Picture a crack cutting down through a film towards the substrate it's bonded to. The uncut ligament has length $l$, much smaller than the film thickness. Does the energy release rate $G$ die away as $l$ shrinks, so that a slow crack can stop? You'd probably say: yes, if the substrate is stiffer. But stiffer in which modulus?

Start on the dotted line, where the Young's moduli are equal. Only the blue curve passes near zero there. Orange is already well above, teal below. So $E$ doesn't decide the sign.

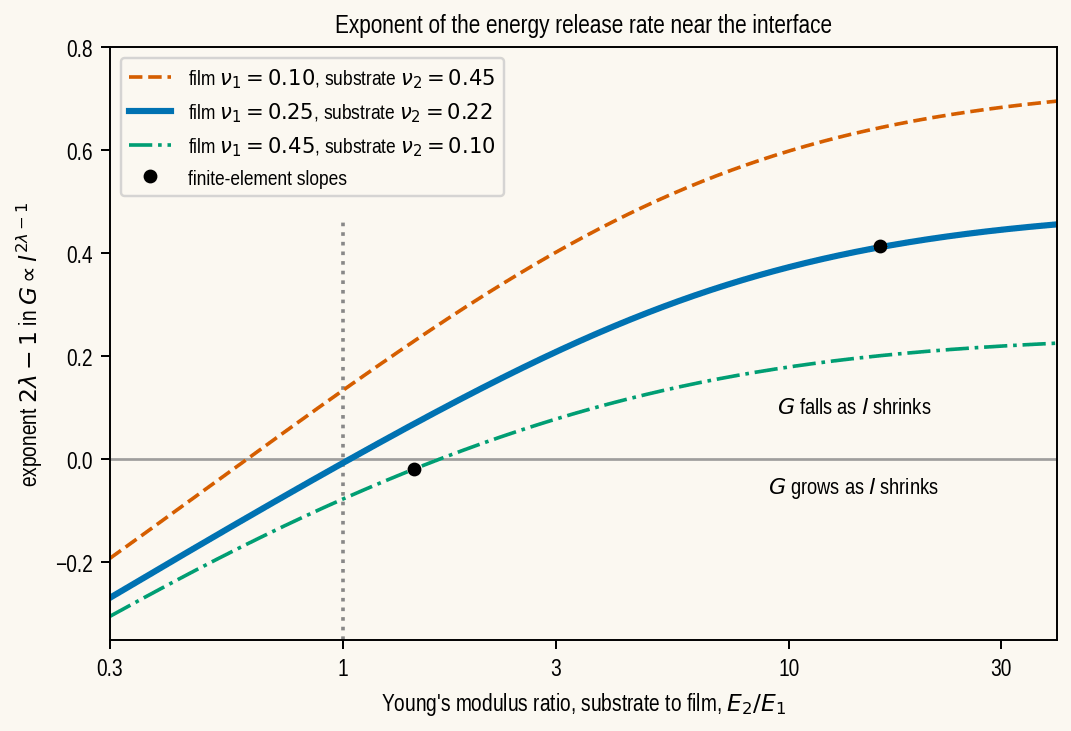

The next guess is the plane-strain modulus, $E/(1-\nu^2)$, since this is a plane-strain model with isotropic, linear elastic materials. Test it on teal. Equal plane-strain moduli would put the zero at

$$\frac{E_2}{E_1}=\frac{1-0.10^2}{1-0.45^2}\approx1.24.$$

Now find the left-hand black dot, at about 1.4. By that guess the substrate is the stiffer side, and the dot should sit above zero. It sits just below. The dot is a slope from a finite-element solution that doesn't use the theory behind the curves, so the guess fails independently of them.

What works is $\mu/(3-4\nu)$, with $\mu$ the shear modulus. Matching both traction and displacement across the interface brings in this combination, and the exponent is zero when it is equal on the two sides. Since $\mu=E/[2(1+\nu)]$, the crossing lies at

$$\frac{E_2}{E_1}=\frac{(1+\nu_2)(3-4\nu_2)}{(1+\nu_1)(3-4\nu_1)}.$$

For teal that's $2.86/1.74\approx1.64$. Check it against the grey line.

Orange has the same two Poisson ratios, swapped, so its crossing must be the reciprocal, 0.61. On this logarithmic axis the two crossings lie equally far from the dotted line.

One caution about that left-hand dot: its exponent is only about $-0.02$. Shorten the ligament tenfold and $G$ rises by about 5%. The sign gives you the direction; the height tells you whether you'd ever notice.